\section*{How does a lattice mismatch fix the miscibility gap of a semiconductor alloy?}

\subsection*{Question}

Suppose that the atomisation enthalpy of a zinc-blende compound depends on its lattice parameter $a$ alone, as $Ka^{-5/2}$, with one constant $K$ for both end members of an alloy and for every composition between them. For GaAs$_{1-x}$N$_x$ I would like to get from this law to a regular-solution interaction parameter $\Omega$, and from $\Omega$ to the critical temperature, the spinodal and the binodal.

Three points puzzle me. Where does the numerical factor in $\Omega$ come from? Why can the binodal be found from a zero slope of the free energy, when coexistence calls for a common tangent? And what solubility limit of nitrogen does the model give at 900~K?

\subsection*{Answer}

The lattice mismatch enters through the curvature of $Ka^{-5/2}$. That curvature gives a positive enthalpy of mixing proportional to $x(1-x)$, and its competition with the entropy of mixing produces the gap. The symmetry of the resulting free energy makes the common tangent horizontal.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item GaAs ($x=0$, lattice parameter $a_1$), GaN ($x=1$, lattice parameter $a_2$) and the alloy all have the zinc-blende structure. Ga fills one sublattice; As and N share the other at random. Phases of other structure or stoichiometry are excluded.
\item All molar quantities refer to one mole of formula units, which is one mole of shared sites.
\item The alloy has the lattice parameter $a(x)=(1-x)a_1+xa_2$ (Vegard's law).
\item The atomisation enthalpy, the enthalpy needed to turn one mole of crystal into separate atoms, is
\begin{equation}
F(a)=K a^{-5/2},\qquad K>0 ,
\label{eq:atom}
\end{equation}
with $K$ independent of composition and temperature.
\item The entropy of mixing is the configurational entropy of the random arrangement. The crystals are free of external stress and of substrate strain.
\end{enumerate}

I write $\bar a=(a_1+a_2)/2$, $\Delta a=a_2-a_1$ and $s=\Delta a/\bar a$.

\subsubsection*{Step 1: the enthalpy of mixing}

Take the separate atoms as the zero of enthalpy. A crystal then has the enthalpy $-F$, because $F$ must be supplied to reach that zero. One mole of alloy contains the same atoms as $(1-x)$ moles of GaAs plus $x$ moles of GaN, so the reference cancels in the difference:
\begin{equation}
h(x)=(1-x)F(a_1)+xF(a_2)-F\bigl(a(x)\bigr).
\label{eq:h}
\end{equation}
Here $h$ is the enthalpy of the alloy minus that of the unmixed compounds. The second derivative of $F$ is
\begin{equation}
F''(a)=\frac52\cdot\frac72\,K a^{-9/2}=\frac{35}{4}K a^{-9/2}>0 ,
\end{equation}
so $F$ is strictly convex. The chord between $a_1$ and $a_2$ lies above the curve, and $h(x)>0$ for $0<x<1$ whenever $a_1\neq a_2$. Mixing costs enthalpy whichever compound has the larger lattice parameter.

\subsubsection*{Step 2: the interaction parameter}

Put $y=x-1/2$. Then
\begin{equation}
a_1=\bar a-\tfrac12\Delta a,\qquad a_2=\bar a+\tfrac12\Delta a,\qquad a(x)=\bar a+y\,\Delta a ,
\end{equation}
and the weights in \eqref{eq:h} are $1-x=\frac12-y$ and $x=\frac12+y$. Expand each $F$ about $\bar a$ and collect powers of $\Delta a$.

\emph{Order zero.} The weights add to one, and $F(\bar a)-F(\bar a)=0$.

\emph{Order one.} The coefficient of $F'(\bar a)\Delta a$ is
\begin{equation}
-\tfrac12\left(\tfrac12-y\right)+\tfrac12\left(\tfrac12+y\right)-y=0 .
\end{equation}

\emph{Order two.} The coefficient of $F''(\bar a)(\Delta a)^2/2$ is
\begin{equation}
\tfrac14\left(\tfrac12-y\right)+\tfrac14\left(\tfrac12+y\right)-y^2=\tfrac14-y^2=x(1-x).
\end{equation}

\emph{Order three.} The coefficient of $F'''(\bar a)(\Delta a)^3/6$ is
\begin{equation}
-\tfrac18\left(\tfrac12-y\right)+\tfrac18\left(\tfrac12+y\right)-y^3=y\left(\tfrac14-y^2\right)=y\,x(1-x).
\end{equation}

The second-order term has the regular-solution form $\Omega x(1-x)$, with
\begin{equation}
\boxed{\;\Omega=\frac12F''(\bar a)(\Delta a)^2=\frac{35}{8}\,\frac{K(\Delta a)^2}{\bar a^{9/2}}\;}
\label{eq:omega}
\end{equation}
This answers the first point: $35/8=4.375$ is half the product of the two factors $5/2$ and $7/2$ brought down by differentiation.

The third-order term shows what the truncation drops. From \eqref{eq:atom}, $F'''(\bar a)/F''(\bar a)=-9/(2\bar a)$, so the third-order term divided by the second-order term is
\begin{equation}
\frac{F'''(\bar a)\,\Delta a}{3F''(\bar a)}\,y=-\frac32\,s\,y .
\end{equation}
Hence
\begin{equation}
h(x)=\Omega x(1-x)\left[1-\frac32\,s\left(x-\frac12\right)+O(s^2)\right].
\label{eq:third}
\end{equation}
The regular solution is the leading order in $s$. Steps 3 to 6 take $h(x)=\Omega x(1-x)$ as their enthalpy.

\subsubsection*{Step 3: the free energy of mixing}

Distribute $xN$ nitrogen atoms and $(1-x)N$ arsenic atoms over $N$ sites. The number of arrangements is
\begin{equation}
w=\frac{N!}{(xN)!\,\bigl((1-x)N\bigr)!}.
\end{equation}
Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, gives for large $N$
\begin{equation}
\frac{\ln w}{N}\to-x\ln x-(1-x)\ln(1-x).
\end{equation}
Boltzmann's relation $S=k_{\mathrm B}\ln w$, taken for one mole of sites, turns the prefactor into $R$. The pure compounds have one arrangement each and no configurational entropy. The molar Gibbs energy of mixing is therefore
\begin{equation}
g(x)=\Omega x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\label{eq:g}
\end{equation}
Its first two derivatives are
\begin{align}
g'(x)&=\Omega(1-2x)+RT\ln\frac{x}{1-x},\label{eq:g1}\\
g''(x)&=-2\Omega+\frac{RT}{x(1-x)}.\label{eq:g2}
\end{align}

\subsubsection*{Step 4: spinodal and critical temperature}

Let a homogeneous alloy of composition $x$ split into equal amounts with compositions $x\pm\epsilon$. The molar Gibbs energy changes by
\begin{equation}
\tfrac12\left[g(x+\epsilon)+g(x-\epsilon)\right]-g(x)=\tfrac12g''(x)\epsilon^2+O(\epsilon^4).
\end{equation}
For $g''<0$ an arbitrarily small fluctuation lowers the Gibbs energy, and for $g''>0$ a small one raises it. The spinodal is the boundary $g''=0$, and by \eqref{eq:g2}
\begin{equation}
\boxed{\;RT=2\Omega x(1-x)\;}
\label{eq:spin}
\end{equation}
The right-hand side is largest at $x=1/2$, where $x(1-x)=1/4$. This maximum defines the critical temperature:
\begin{equation}
\boxed{\;T_c=\frac{\Omega}{2R}\;}
\label{eq:tc}
\end{equation}
For $T>T_c$ the curvature is positive at every composition. At $T=T_c$ it vanishes at the single point $x=1/2$. In both cases $g$ is strictly convex, every chord lies above it, and no separation into two compositions lowers the Gibbs energy.

For $T<T_c$, equation \eqref{eq:spin} reads $x(1-x)=T/(4T_c)$. Its solutions are $x_s$ and $1-x_s$, with
\begin{equation}
x_s=\frac12\left[1-\sqrt{1-\frac{T}{T_c}}\,\right].
\label{eq:xs}
\end{equation}

\subsubsection*{Step 5: binodal}

Two phases with compositions $\alpha$ and $\beta$ coexist when each component has the same chemical potential in both. For $n_1$ moles of GaAs and $n_2$ moles of GaN in one phase, $G=(n_1+n_2)\,g(x)$ with $x=n_2/(n_1+n_2)$. Differentiation with respect to $n_1$ and $n_2$ gives the chemical potentials relative to the pure zinc-blende compounds:
\begin{equation}
\mu_{\mathrm{GaAs}}=g-xg',\qquad \mu_{\mathrm{GaN}}=g+(1-x)g'.
\label{eq:mu}
\end{equation}
These are the heights at which the tangent at $x$ meets the axes $x=0$ and $x=1$. Equal chemical potentials mean equal intercepts, which is the common-tangent condition.

Now use the symmetry $g(x)=g(1-x)$, which follows from \eqref{eq:g}. Suppose $g'(x_b)=0$ at some $x_b<1/2$. The slope at $1-x_b$ is then also zero, and $g$ has the same value there. One horizontal line touches the curve at both compositions, so it is a common tangent. This answers the second point.

It remains to show that such an $x_b$ exists for $T<T_c$ and that it gives the stable state. Follow $g'$ from $x=0$ to $x=1/2$:
\begin{itemize}
\item As $x\to0$, the logarithm in \eqref{eq:g1} drives $g'$ to $-\infty$.
\item On $0<x<x_s$, $g''>0$ and $g'$ rises.
\item On $x_s<x<1/2$, $g''<0$ and $g'$ falls, reaching $g'(1/2)=0$. Hence $g'$ is positive at $x_s$ and stays positive up to $x=1/2$.
\end{itemize}
So $g'$ has exactly one zero $x_b$ between $0$ and $1/2$, and it lies below $x_s$. To its left $g$ falls, and from there to $x=1/2$ it rises. By symmetry $x_b$ and $1-x_b$ are the two absolute minima of $g$. The horizontal tangent therefore lies nowhere above the curve. An alloy with $x_b<x<1-x_b$ reaches this line by separating into the two end compositions, and no state of mixed phases lies lower.

Setting \eqref{eq:g1} to zero gives the binodal:
\begin{equation}
\boxed{\;\ln\frac{x}{1-x}=\frac{\Omega(2x-1)}{RT}\;}
\label{eq:bin}
\end{equation}
The value $x=1/2$ solves this equation at every temperature. Below $T_c$ it is the maximum of $g$ between the two minima and does not belong to the binodal.

At which temperatures does an alloy of given composition resist small fluctuations and yet gain by separating? The plot shows the binodal and the spinodal on the arsenic-rich side, with $x$ on a logarithmic scale and $T$ in units of $T_c$, so that it holds for every $\Omega>0$; the nitrogen-rich side follows by exchanging $x$ and $1-x$. Such alloys lie between the two curves, which meet at $x=1/2$ and $T=T_c$; towards small $x$ the spinodal drops almost to zero temperature while the binodal stays well above it.

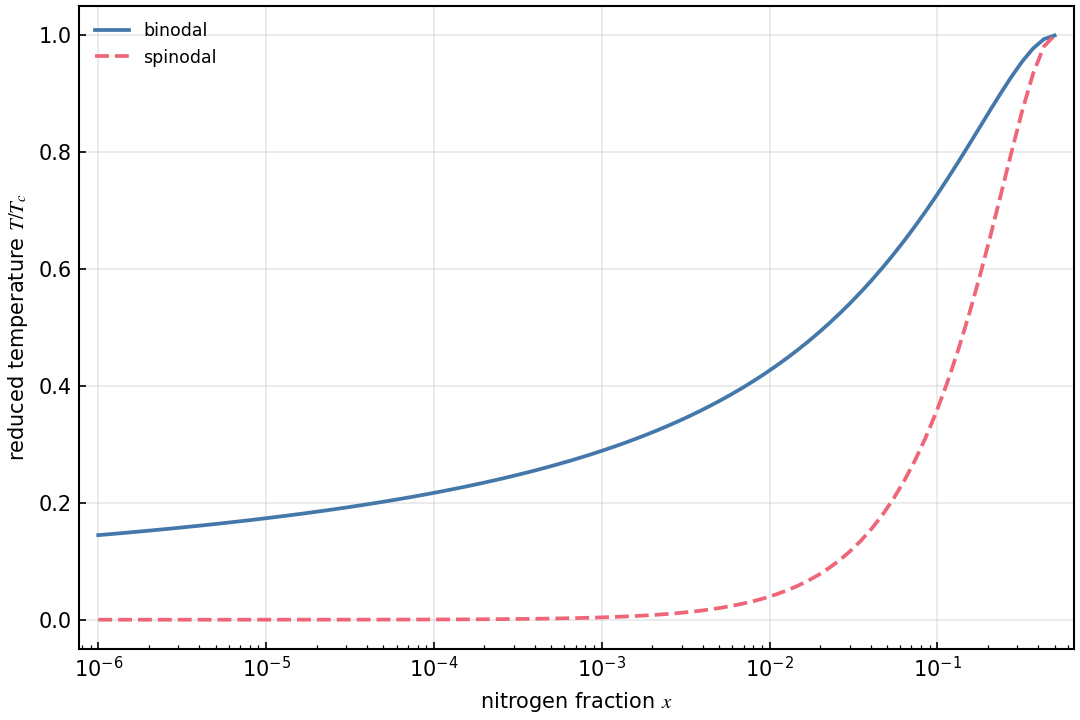

With $m=1-2x_b$, the logarithm is $\ln[x_b/(1-x_b)]=-2\operatorname{artanh}m$, and \eqref{eq:tc} gives $\Omega/(RT)=2T_c/T$. The binodal takes the compact form
\begin{equation}
m=\tanh\left(\frac{T_c}{T}\,m\right),\qquad 0<m<1 .
\label{eq:tanh}
\end{equation}

\subsubsection*{Step 6: the dilute limit}

The solubility limit of nitrogen is the smaller binodal composition $x_b$. Exponentiating \eqref{eq:bin} gives
\begin{equation}
x_b=(1-x_b)\exp\left[-\frac{\Omega}{RT}(1-2x_b)\right].
\end{equation}
As $T/T_c\to0$, equation \eqref{eq:tanh} gives $m\to1$ and hence $x_b\to0$. To drop $x_b$ from the exponent, the product $\Omega x_b/(RT)$ must vanish too. By \eqref{eq:bin} it equals
\begin{equation}
\frac{x_b}{1-2x_b}\ln\frac{1-x_b}{x_b},
\end{equation}
which tends to zero with $x_b$. Therefore
\begin{equation}
x_b\simeq\exp\left(-\frac{\Omega}{RT}\right)\qquad (T\ll T_c).
\label{eq:dilute}
\end{equation}
The mismatch enters $\Omega$ as a square and the solubility through an exponential.

\subsubsection*{Numerical illustration: nitrogen in a GaAs-like crystal}

Take a model alloy of the GaAs$_{1-x}$N$_x$ kind with assumed lattice parameters $a_1=5.65$~\AA\ and $a_2=4.5$~\AA, and an assumed atomisation enthalpy $F(a_1)=650$~kJ/mol for the arsenide. The last value fixes $K=F(a_1)\,a_1^{5/2}$, and \eqref{eq:omega} becomes
\begin{equation}
\Omega=\frac{35}{8}\,F(a_1)\left(\frac{a_1}{\bar a}\right)^{5/2}s^2 .
\end{equation}

With $\bar a=5.075$~\AA\ and $s=-0.227$, this gives $\Omega=191$~kJ/mol. Equation \eqref{eq:tc} puts the model's critical temperature at $1.15 \times 10^{4}$~K. This is a parameter of the solid-solution model, which contains no liquid phase.

At $T=900$~K, $\Omega/(RT)=25.5$. Solving the binodal \eqref{eq:bin} gives the solubility limit
\begin{equation}
x_b=8.3 \times 10^{-12}.
\end{equation}
The spinodal \eqref{eq:xs} lies at $x_s=0.0200$. A random alloy with $x=1/100$ falls between the two: it is stable against small fluctuations of composition, but separation into the two binodal phases would lower its Gibbs energy.

Because $\Omega$ stands in an exponent, the term dropped in Step 2 matters here. Nitrogen makes $s$ negative, and \eqref{eq:third} then lowers $h$ on the arsenic-rich side. To see the effect, return to the untruncated $h(x)$ of \eqref{eq:h}. With it, \eqref{eq:mu} gives
\begin{equation}
\mu_{\mathrm{GaN}}=h+(1-x)h'+RT\ln x ,
\end{equation}
which approaches $h'(0)+RT\ln x$ in the arsenic-rich phase. In a nearly pure nitride phase it approaches zero. Equating the two gives $x\simeq\exp[-h'(0)/(RT)]$, where differentiation of \eqref{eq:h} yields
\begin{equation}
h'(0)=F(a_1)\left[\left(\frac{a_1}{a_2}\right)^{5/2}-1+\frac52\,\frac{\Delta a}{a_1}\right].
\end{equation}
The same argument for GaAs in the nitride phase gives the arsenide fraction $\exp[h'(1)/(RT)]=2.2 \times 10^{-14}$, which confirms that this phase is nearly pure.

The numbers are $h'(0)=167$~kJ/mol and $x=1.9 \times 10^{-10}$, larger than the regular-solution value by a factor of $23$. For these assumed parameters, both versions of the model place the solubility limit below one nitrogen atom per billion shared sites.